Dear colleague,

Nitrous oxide leaking into air that carries isopropanol vapour does two opposing things: it thins the fuel, and it brings decomposition heat of its own. An enthalpy balance shows how far the lower flammability limit falls, and when the added heat outweighs the thinning.

## Premises and conventions

1. The gases are ideal and uniformly mixed, start at temperature $T_0$, and react adiabatically at constant pressure. Kinetic energy is left out of the balance.
2. The reactions run to completion, with water as vapour and without dissociation of the products:
$$\mathrm{C_3H_8O}+\tfrac92\,\mathrm{O_2}\to 3\,\mathrm{CO_2}+4\,\mathrm{H_2O},\qquad \mathrm{N_2O}\to\mathrm{N_2}+\tfrac12\,\mathrm{O_2}.$$
3. A mixture counts as flammable on the lean side if its adiabatic temperature reaches a limit temperature $T_L$. This $T_L$ is taken to be the same for every $\mathrm{N_2O}$ content.

Let $x$ be the mole fraction of $\mathrm{N_2O}$ in the *fuel-free* oxidiser. The remainder, $1-x$, is air, modelled as oxygen with mole fraction $a$ and nitrogen with mole fraction $1-a$. Let $r$ be the moles of fuel per mole of oxidiser. The fuel mole fraction in the whole mixture is then
$$y=\frac{r}{1+r}.$$

The heats released at $T_0$ are $q_c$ per mole of fuel and $q_d$ per mole of $\mathrm{N_2O}$, both counted positive. For each product gas $i$, the sensible enthalpy per mole is
$$h_i=\int_{T_0}^{T_L}C_{p,i}\,dT .$$

## The products

Start with one mole of oxidiser and $r$ moles of fuel. Counting atoms through the two reactions gives these amounts after reaction:

- $\mathrm{CO_2}$: $3r$
- $\mathrm{H_2O}$: $4r$
- $\mathrm{N_2}$: $(1-x)(1-a)+x$
- $\mathrm{O_2}$: $(1-x)a+\tfrac{x}{2}-\tfrac92 r$

The last amount must not be negative, so the derivation requires
$$r\le\tfrac29\left[a+x\left(\tfrac12-a\right)\right].$$

## The enthalpy balance

Enthalpy is a state function, so we may let everything react at $T_0$ and then use the released heat to warm the products. Define the surplus $E$ as the heat released minus the heat needed to bring the products to $T_L$:
$$E=rq_c+xq_d-\sum_i n_ih_i .$$

The released heat equals the enthalpy that the products take up between $T_0$ and their adiabatic temperature. That enthalpy increases with temperature, because the heat capacities are positive. Hence the adiabatic temperature reaches $T_L$ precisely when $E\ge0$.

Now group the terms. Per mole of air and per mole of decomposed $\mathrm{N_2O}$, the sensible enthalpies are
$$H_a=(1-a)h_{\mathrm{N_2}}+a\,h_{\mathrm{O_2}},\qquad H_d=h_{\mathrm{N_2}}+\tfrac12h_{\mathrm{O_2}} .$$
Note that $H_d$ belongs to the $\tfrac32$ moles of gas that one mole of $\mathrm{N_2O}$ produces.

The terms proportional to $r$ combine into a net fuel heat,
$$Q=q_c-3h_{\mathrm{CO_2}}-4h_{\mathrm{H_2O}}+\tfrac92h_{\mathrm{O_2}} .$$
This is the combustion heat less the cost of warming the combustion products, with credit for the oxygen that is consumed and need not be warmed. The correction is proportional to $r$, just as the combustion heat is, so it stays in $Q$ however dilute the fuel.

With these definitions the surplus becomes
$$E=rQ-B(x),\qquad B(x)=(1-x)H_a+x(H_d-q_d).$$

## The lower limit

Take $Q>0$. Then $E$ increases with $r$, and the smallest fuel ratio that reaches $T_L$ follows from $E=0$:
$$r_L(x)=\frac{(1-x)H_a+x(H_d-q_d)}{Q}.$$
This is the limit in moles of fuel per mole of oxidiser. As a mole fraction of the whole mixture it is
$$L(x)=\frac{r_L}{1+r_L}=\frac{B(x)}{Q+B(x)} .$$

For $r_L>0$ the two measures are related by $r_L/L=1+r_L$. Using $r_L$ in place of $L$ therefore overstates the limit by the relative amount $r_L$. As $r_L\to0$ the ratio tends to one, which gives the dilute-fuel form
$$\boxed{L(x)\simeq\frac{(1-x)H_a+x(H_d-q_d)}{Q}}$$

## When the limit falls

Write $B(x)=H_a-Sx$ with
$$S=q_d-(H_d-H_a).$$
The slope of $r_L$ is $-S/Q$. The ratio $r_L$ therefore falls linearly with $x$ if and only if $S>0$, that is, if $H_d-q_d<H_a$. Since $L=r_L/(1+r_L)$ increases with $r_L$, the mole fraction $L$ falls under the same condition.

Exothermic decomposition alone is not enough. Subtracting the two sensible enthalpies gives
$$H_d-H_a=a\,h_{\mathrm{N_2}}+\left(\tfrac12-a\right)h_{\mathrm{O_2}},$$
which is positive for $0<a<\tfrac12$. Replacing a mole of air by a mole of $\mathrm{N_2O}$ leaves more gas to warm, and $q_d$ must first pay for that.

If $q_d>H_d$, then $S>H_a$, and $r_L$ reaches zero at
$$x_0=\frac{H_a}{S}<1 .$$
Beyond $x_0$ the formula turns negative and no longer describes a fuel limit: under the premises, the oxidiser reaches $T_L$ by decomposition without any fuel. The limit formula thus applies for $0\le x\le x_0$ in this case.

The oxygen condition is also easy to check. For $S>0$ and $a<\tfrac12$, $r_L$ falls with $x$ while the permitted fuel ratio rises. It is therefore enough that $H_a/Q\le 2a/9$.

## A leak into an existing vapour–air mixture

So far $x$ changed the limit. A leak also changes the fuel content. Let the original mixture contain $r_a$ moles of fuel per mole of air, below its limit in air, so that $r_aQ<H_a$. After $\mathrm{N_2O}$ has mixed in, one mole of oxidiser contains $1-x$ moles of air, and therefore $r=r_a(1-x)$. Inserting this in $E$ gives
$$E=x(q_d-H_d)-(1-x)(H_a-r_aQ).$$

The second term is the remaining heat deficit of the vapour–air mixture. The first is what the $\mathrm{N_2O}$ contributes after warming its own products. If $q_d\le H_d$, then $E<0$ for every $x<1$, and the leak cannot bring the mixture to its limit. If $q_d>H_d$, the surplus increases with $x$ and vanishes at
$$x_c=\frac{H_a-r_aQ}{(H_a-r_aQ)+(q_d-H_d)},\qquad 0<x_c<1 .$$

So there are two thresholds. For $H_d-H_a<q_d\le H_d$ the limit falls, but the fuel is thinned too quickly to meet it. For $q_d>H_d$ the falling limit overtakes the thinning.

## Illustration: isopropanol vapour near the leak

Take a model vapour with the stoichiometry of isopropanol at $T_0=$ 300 K. All the following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Limit temperature $T_L$ | 1500 K |
| Oxygen fraction of air $a$ | 0.21 |
| Combustion heat $q_c$ | 1900 kJ/mol |
| Decomposition heat $q_d$ | 80 kJ/mol |
| Constant $C_p$ of $\mathrm{N_2}$ | 33 J/(mol K) |
| Constant $C_p$ of $\mathrm{O_2}$ | 35 J/(mol K) |
| Constant $C_p$ of $\mathrm{CO_2}$ | 54 J/(mol K) |
| Constant $C_p$ of $\mathrm{H_2O}$ vapour | 42 J/(mol K) |

With constant heat capacities, $h_i=C_{p,i}(T_L-T_0)$. This gives $H_a=$ 40.1 kJ/mol, $H_d=$ 60.6 kJ/mol and $Q=$ 1693 kJ/mol. Here $q_d>H_d$, so a leak can bring a lean mixture to its limit.

Let the air initially carry 2.0 mol% of vapour. The model's limit in air is $L(0)=$ 2.31 mol%, so this mixture lies below it. Now let the leak raise the $\mathrm{N_2O}$ share of the fuel-free oxidiser to 30 mol%. Two numbers change:

- The vapour is thinned to 1.41 mol% of the whole mixture.
- The limit falls to $L=$ 1.30 mol%. The dilute-fuel form gives 1.31 mol%.

The mixture now lies above its lower limit, although it contains a smaller fraction of fuel than before. The crossing occurs at $x_c=$ 22.3 mol% $\mathrm{N_2O}$ in the oxidiser. In this model, a vapour reading below the limit for air does not establish that the mixture near the leak is non-flammable; the $\mathrm{N_2O}$ fraction must enter the assessment as well.

The limit $L$ falls more steeply than the vapour fraction $y$, so the two curves cross at $x_c$, and to the right of it the mixture lies above its lower limit. Both are plotted against the $\mathrm{N_2O}$ share $x$ of the fuel-free oxidiser, for air that initially carries 2.0 mol% of vapour, with $T_0=$ 300 K and the parameters of the table held fixed.

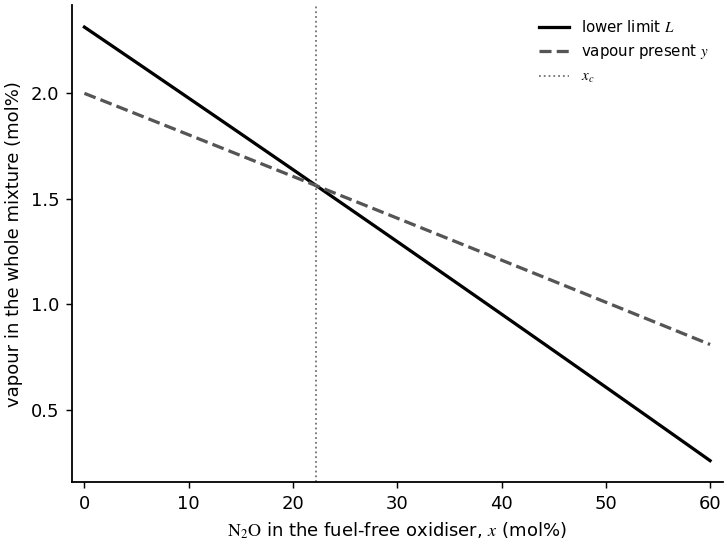

